# The potential functional and two-sided bounds in Thomas–Fermi theory

We use Hartree atomic units and nonrelativistic, spin-unpolarised Thomas–Fermi (TF) theory for $N$ electrons around a point nucleus of charge $Z$, with $0<N\le Z$. Potentials are potential energies of an electron. The density functional is

$$E[n]=C_k\int n^{5/3}\,d^3r-Z\int\frac{n}{r}\,d^3r+U[n],\qquad C_k=\tfrac{3}{10}(3\pi^2)^{2/3},\tag{1}$$

with the Hartree energy and Hartree potential

$$U[n]=\frac12\int n\,\phi_n\,d^3r,\qquad \phi_n(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

A *trial density* is a function $n\ge0$ with $\int n\,d^3r=N$ and finite $\int n^{5/3}d^3r$. By the Lieb–Simon theorem, for $N\le Z$ the functional (1) has a unique minimiser among these densities. It is spherical and satisfies

$$n_{\rm TF}=\frac{[2(\mu_{\rm TF}-V_{\rm TF})]_+^{3/2}}{3\pi^2},\qquad V_{\rm TF}=-\frac Zr+\phi_{n_{\rm TF}},\tag{2}$$

where $[s]_+=\max(s,0)$. The chemical potential obeys $\mu_{\rm TF}\le0$ and vanishes for $N=Z$. Each trial density therefore gives an upper bound on $E_{\rm TF}=E[n_{\rm TF}]$.

## Problem 1. A lower bound on the kinetic term

Show that for real $u$ and $n\ge0$

$$D(n,u)=C_kn^{5/3}-un+\frac{[2u]_+^{5/2}}{15\pi^2}\ge0,\tag{3}$$

and find the density at which $D$ vanishes.

**Solution.** For $u\le0$ the last term is zero, and the first two have a positive sum unless $n=0$. For $u>0$ the function $C_kn^{5/3}-un$ is strictly convex in $n$, with derivative $\tfrac12(3\pi^2n)^{2/3}-u$. In both cases the minimum lies at

$$n=\nu(u)\equiv\frac{[2u]_+^{3/2}}{3\pi^2}.\tag{4}$$

There $C_k\nu^{5/3}=\tfrac35u\nu$, so the minimum value of $C_kn^{5/3}-un$ is

$$-\tfrac25\,u\,\nu(u)=-\frac{[2u]_+^{5/2}}{15\pi^2}.$$

This proves (3), with equality precisely when $n=\nu(u)$. Differentiation also shows that the last term of (3) has the derivative $\nu(u)$ with respect to $u$.

## Problem 2. A lower bound on the Hartree term

Let $\phi$ vanish at infinity and have finite $\int|\nabla\phi|^2d^3r$. Show that

$$U[n]=\int n\phi\,d^3r-\frac1{8\pi}\int|\nabla\phi|^2d^3r+\frac1{8\pi}\int|\nabla(\phi_n-\phi)|^2d^3r.\tag{5}$$

**Solution.** Poisson's equation $\nabla^2\phi_n=-4\pi n$ and an integration by parts give

$$\int n\phi\,d^3r=\frac1{4\pi}\int\nabla\phi_n\cdot\nabla\phi\,d^3r.$$

The surface term drops out because the flux of $\nabla\phi_n$ through a large sphere tends to $-4\pi N$ while $\phi$ tends to zero. The choice $\phi=\phi_n$ gives $U[n]=\frac1{8\pi}\int|\nabla\phi_n|^2d^3r$. Expanding the square in the last term of (5) then yields

$$U[n]-\int n\phi\,d^3r+\frac1{8\pi}\int|\nabla\phi|^2d^3r,$$

which proves the identity. The last term of (5) is nonnegative, so the first two terms bound $U[n]$ from below. Equality requires $\phi=\phi_n$, since both functions vanish at infinity.

## Problem 3. The two-sided bound

A *trial potential* is $V=-Z/r+\phi$, with $\phi$ as in Problem 2. For $\mu\le0$ define the Englert–Schwinger functional

$$\mathcal E[V,\mu]=-\frac1{15\pi^2}\int[2(\mu-V)]_+^{5/2}d^3r-\frac1{8\pi}\int\Big|\nabla\Big(V+\frac Zr\Big)\Big|^2d^3r+\mu N.\tag{6}$$

We admit pairs $(V,\mu)$ for which the first integral is finite; this excludes $\mu>0$, because $V$ vanishes at infinity. Write $E[n]-\mathcal E[V,\mu]$ as a sum of nonnegative terms and bracket $E_{\rm TF}$.

**Solution.** Insert (5) into (1). The nuclear attraction and $\int n\phi\,d^3r$ combine into $\int nV\,d^3r$. Subtracting (6) cancels the term in $|\nabla\phi|^2$. Since $\mu N=\int\mu n\,d^3r$, the local terms form $D$ with $u=\mu-V$:

$$E[n]-\mathcal E[V,\mu]=\int D(n,\mu-V)\,d^3r+\frac1{8\pi}\int|\nabla(\phi_n-\phi)|^2d^3r.\tag{7}$$

Both terms are nonnegative for any trial density and any admitted pair $(V,\mu)$, chosen independently of each other. Taking $n=n_{\rm TF}$ gives $\mathcal E[V,\mu]\le E_{\rm TF}$. Together with the minimum property of (1),

$$\boxed{\;\mathcal E[V,\mu]\le E_{\rm TF}\le E[n]\;}\tag{8}$$

## Problem 4. Stationarity and the maximum

Show that $\mathcal E$ is stationary at $(V_{\rm TF},\mu_{\rm TF})$ and takes its unique maximum $E_{\rm TF}$ there.

**Solution.** Let $\delta V$ be smooth and vanish outside a bounded region. Using the derivative found in Problem 1 and integrating the gradient term by parts, we obtain

$$\delta\mathcal E=\int\Big[\nu(\mu-V)+\frac1{4\pi}\nabla^2\Big(V+\frac Zr\Big)\Big]\delta V\,d^3r+\Big[N-\int\nu(\mu-V)\,d^3r\Big]\delta\mu.$$

At $\mu=0$ the derivative with respect to $\mu$ is taken from below. The first bracket vanishes when the density $\nu(\mu-V)$ generates $V+Z/r$ through Poisson's equation. The second vanishes when this density holds $N$ electrons. The solution (2) meets both conditions, so $\mathcal E$ is stationary there.

Now put $n=n_{\rm TF}$ in (7). For $V=V_{\rm TF}$ and $\mu=\mu_{\rm TF}$ both terms on the right vanish, and

$$\mathcal E[V_{\rm TF},\mu_{\rm TF}]=E_{\rm TF}=\max_{V,\mu}\mathcal E[V,\mu].$$

Conversely, let a pair reach this value. The gradient term of (7) then forces $V=V_{\rm TF}$, and the local term forces $\nu(\mu-V_{\rm TF})=n_{\rm TF}$. Since $\nu$ is strictly increasing where it is positive, $\mu=\mu_{\rm TF}$.

## Problem 5. Removing Z for a neutral atom

From here on take $N=Z$, $\mu=0$ and spherical trial functions. Put

$$r=bx,\qquad b=\frac12\Big(\frac{3\pi}{4}\Big)^{2/3}Z^{-1/3}.$$

Describe a trial potential by $V=-Zf(x)/r$, and a trial density by the screening function $g$ of its own potential, $-Z/r+\phi_n=-Zg(x)/r$. Both $f$ and $g$ are nonnegative, equal 1 at the origin, have a finite slope there and vanish at infinity. Reduce (8) to one-dimensional integrals, taken to be finite.

**Solution.** Define

$$\alpha[f]=\frac25\int_0^\infty\frac{f^{5/2}}{\sqrt x}\,dx,\qquad h[f]=\frac12\int_0^\infty f'^2\,dx,\qquad t[g]=\frac35\int_0^\infty x^{1/3}(g'')^{5/3}dx.$$

The length $b$ satisfies $4\pi b^3(2Z/b)^{5/2}/(15\pi^2)=\tfrac25Z^2/b$, so the first term of (6) is $-(Z^2/b)\,\alpha[f]$. In the second term $\phi=Z(1-f)/r$, and

$$x^2\Big[\frac{d}{dx}\frac{1-f}{x}\Big]^2=f'^2-\frac{d}{dx}\frac{(1-f)^2}{x}.$$

The function $(1-f)^2/x$ vanishes at both ends, so this term is $-(Z^2/b)\,h[f]$. Hence

$$\mathcal E[V,0]=-\frac{Z^2}{b}J[f],\qquad J[f]=\alpha[f]+h[f].\tag{9}$$

For the density, Poisson's equation gives

$$n=\frac{Z}{4\pi b^3}\,\frac{g''(x)}{x},\tag{10}$$

so $g$ is convex and $g'$ vanishes at infinity. In units of $Z^2/b$ the kinetic energy is $t[g]$ and the nuclear attraction is $-\int_0^\infty g''dx=g'(0)$. The Hartree energy is $h[g]$, by the same reduction of the gradient integral as above. Thus

$$E[n]=-\frac{Z^2}{b}K[g],\qquad K[g]=-g'(0)-h[g]-t[g].\tag{11}$$

Dividing (8) by $-Z^2/b$ reverses the inequalities:

$$K[g]\le-\frac{b}{Z^2}E_{\rm TF}\le J[f].\tag{12}$$

## Problem 6. Bounds on the initial slope

Let $F$ be the screening function of the TF solution and $B=-F'(0)$. Express $E_{\rm TF}$ through $B$ and turn (12) into bounds on $B$. Evaluate the upper bound for $f=(1+\kappa x)^{-2}$ with the best $\kappa>0$.

**Solution.** Equations (2) and (10) give the TF equation

$$F''=\frac{F^{3/2}}{\sqrt x},\qquad F(0)=1,\qquad F(\infty)=0.$$

Multiply it by $F$ and integrate by parts. The left side becomes $B-2h[F]$ and the right side $\tfrac52\alpha[F]$, so

$$B=\tfrac52\alpha[F]+2h[F].$$

A second relation follows from scaling. For any trial function,

$$J[f(\kappa x)]=\kappa^{-1/2}\alpha[f]+\kappa\,h[f],$$

and the minimum over $\kappa$ is

$$\kappa=\Big(\frac{\alpha}{2h}\Big)^{2/3},\qquad J_{\min}=3\Big(\frac{\alpha^2h}{4}\Big)^{1/3}.\tag{13}$$

By Problem 4, $F$ minimises $J$, so its best scale is $\kappa=1$ and $\alpha[F]=2h[F]$. It follows that $B=7h[F]$ and $J[F]=3h[F]=\tfrac37B$. Therefore

$$\boxed{\;E_{\rm TF}=-\frac37\,B\,\frac{Z^2}{b},\qquad \frac73K[g]\le B\le\frac73J[f]\;}\tag{14}$$

Trial potentials bound the energy from below and the slope from above; trial densities do the reverse.

For $f=(1+x)^{-2}$ the substitution $x=s^2$ gives $\alpha=\tfrac45\int_0^\infty(1+s^2)^{-5}ds=7\pi/64$, and $h=\tfrac25$. Equation (13) gives $\kappa=0.5693$ and

$$B\le7\Big[\frac1{10}\Big(\frac{7\pi}{64}\Big)^2\Big]^{1/3}=1.5940.$$

## Problem 7. The Lenz–Jensen density

The Lenz–Jensen trial density, with variational parameters $\lambda>0$ and $c\ge0$, is

$$n=\frac{Z\lambda^3}{8\pi b^3P}\,\frac{(1+cy)^3e^{-y}}{y^3},\qquad y=\sqrt{\lambda x}.\tag{15}$$

Find the normalisation $P$, the screening function and $K$, and optimise $\lambda$.

**Solution.** The volume element is $d^3r=8\pi(b/\lambda)^3y^5dy$. Each integral below reduces to $\int_0^\infty y^ke^{-py}dy=k!/p^{k+1}$. Normalisation to $Z$ electrons requires

$$P=\int_0^\infty y^2(1+cy)^3e^{-y}dy=2+18c+72c^2+120c^3.$$

By (10), $g''=\lambda^2(1+cy)^3e^{-y}/(2Py)$, where primes denote derivatives with respect to $x$. Integrating inward from infinity with $dx=2y\,dy/\lambda$ gives $g'=-\lambda\,q(y)e^{-y}/P$, with

$$q(y)=Q+(Q-1)y+3c^2(1+c)y^2+c^3y^3,\qquad Q=1+3c+6c^2+6c^3.$$

A second integration gives $g=G(y)$, where

$$G(y)=e^{-y}\Big[1+y+\frac{(6c+30c^2+54c^3)y^2+(6c^2+14c^3)y^3+2c^3y^4}{P}\Big].\tag{16}$$

The three terms of (11) are

$$-g'(0)=\lambda\frac QP,\qquad h[g]=\lambda\frac{H}{P^2},\qquad t[g]=\lambda^2\tau,\qquad \tau=\frac65\,\frac{S}{(2P)^{5/3}},$$

with

$$H=\int_0^\infty y\,q^2e^{-2y}dy=\sum_{j,k=0}^3\frac{(j+k+1)!}{2^{j+k+2}}\,q_jq_k,$$

where $q_j$ is the coefficient of $y^j$ in $q(y)$, and

$$S=\int_0^\infty(1+cy)^5e^{-5y/3}dy=\sum_{k=0}^5\frac{5!}{(5-k)!}\,c^k\Big(\frac35\Big)^{k+1}.$$

Thus $K=\lambda w-\lambda^2\tau$, where $w=Q/P-H/P^2$. Convexity gives $|g'|\le|g'(0)|$, and $\int_0^\infty|g'|\,dx=1$, so $h[g]\le\tfrac12|g'(0)|$ and $w>0$. The maximum over $\lambda$ is

$$\lambda=\frac{w}{2\tau},\qquad K(c)=\frac{w^2}{4\tau}.\tag{17}$$

## Problem 8. The silver atom

Treat a free neutral silver atom, $Z=47$, in the model (1).

(a) Find the best Lenz–Jensen density with $0\le c\le1$.

(b) Use its screening function, with an independent scale, as a trial potential.

(c) Bracket $E_{\rm TF}$, $B$ and the Hartree potential at the nucleus, and bound the error of the trial density.

**Solution.** For silver $b=0.2453$ bohr and $Z^2/b=9004.3$ hartree. Decimal values are rounded.

(a) Numerical maximisation of (17) gives $c=0.265$. At this value $w=0.14073$ and $\tau=0.0072836$, so that $\lambda=9.660$ and $K=0.67973$. The radial scale in (15) is $b/\lambda=0.0254$ bohr. The kinetic energy is $6120.5$ hartree, the nuclear attraction $-14402.4$ hartree and the Hartree energy $2161.4$ hartree. Their sum is

$$E[n]=-6120.5\ \text{hartree}.$$

(b) Keep $c$ and take $f=G(\sqrt{\kappa x})$. At $\kappa=1$, a numerical quadrature of (16) and the closed form for $H$ give

$$\alpha=\frac45\int_0^\infty G^{5/2}dy=1.3741,\qquad h=\frac{H}{P^2}=0.024847.$$

The choice $\kappa=\lambda$ is the potential generated by the trial density itself, and it gives $J=0.68213$. The best scale (13) is $\kappa=9.144$, which lowers this to $J=0.68161$. Then

$$\mathcal E[V,0]=-6137.4\ \text{hartree}.$$

(c) Equations (9), (11) and (14) convert each trial function into a pair of bounds.

| Trial function | Bound on $B$ | Bound on $E_{\rm TF}$ (hartree) |
|---|---|---|
| Density (15), $c=0$, best $\lambda$ | $\ge 1.5631$ | $\le -6031.8$ |
| Density (15), best $c$ and $\lambda$ | $\ge 1.5860$ | $\le -6120.5$ |
| Potential $G(\sqrt{\kappa x})$, best $\kappa$ | $\le 1.5904$ | $\ge -6137.4$ |
| Potential $G(\sqrt{\kappa x})$, $\kappa=\lambda$ | $\le 1.5916$ | $\ge -6142.1$ |
| Potential $(1+\kappa x)^{-2}$, best $\kappa$ | $\le 1.5940$ | $\ge -6151.1$ |

The second and third rows give the narrowest bracket:

$$1.5860\le B\le 1.5904,\qquad -6137.4\le E_{\rm TF}\le-6120.5\ \text{hartree}.$$

The energy bracket is $16.9$ hartree wide, or 0.28% of $|E[n]|$. Of this width, the local term of (7) supplies $14.3$ hartree and the gradient term $2.5$ hartree. Because $J$ and $K$ do not contain $Z$, the bracket on $B$ and the relative width hold for every neutral TF atom.

A gap of 16.9 hartree, which contains $E_{\rm TF}$, separates the minimum of the upper curve from the maximum of the lower one. The curves are $E[n]$ for the Lenz–Jensen density against $\lambda$ and $\mathcal E[V,0]$ for the potential $G(\sqrt{\kappa x})$ against $\kappa$, both for silver with $c=0.265$. Their extrema lie at different scales, $\lambda=9.660$ and $\kappa=9.144$, so choosing the scale of the potential independently narrows the bracket.

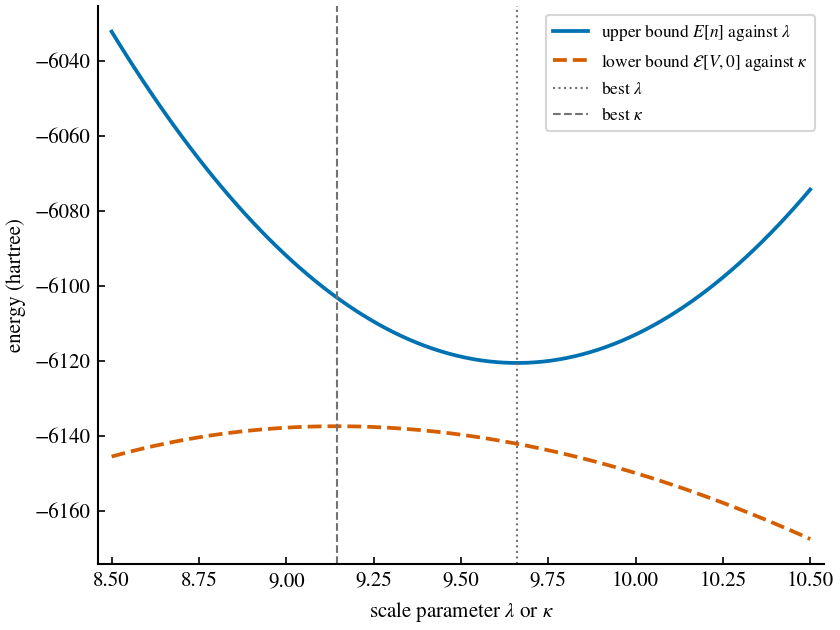

The Hartree potential of the TF solution is $Z(1-F)/r$, which tends to $ZB/b$ at the nucleus. For silver,

$$303.9\le\phi_{n_{\rm TF}}(0)\le 304.7\ \text{hartree}.$$

The trial density itself has $-g'(0)=\lambda Q/P=1.5995$, above the upper bound on $B$. Its own Hartree potential at the nucleus, $306.4$ hartree, is therefore higher than that of the TF solution.

Finally, apply (7) to the Lenz–Jensen density and the pair $(V_{\rm TF},0)$. Dropping the nonnegative local term and using (8) with the trial potential of part (b) gives

$$\frac1{8\pi}\int|\nabla(\phi_n-\phi_{n_{\rm TF}})|^2d^3r\le E[n]-E_{\rm TF}\le E[n]-\mathcal E[V,0]=16.9\ \text{hartree}.$$

The left side is the Coulomb self-energy of the density error $n-n_{\rm TF}$. For silver it is thus at most 0.78% of the Hartree energy of the Lenz–Jensen density.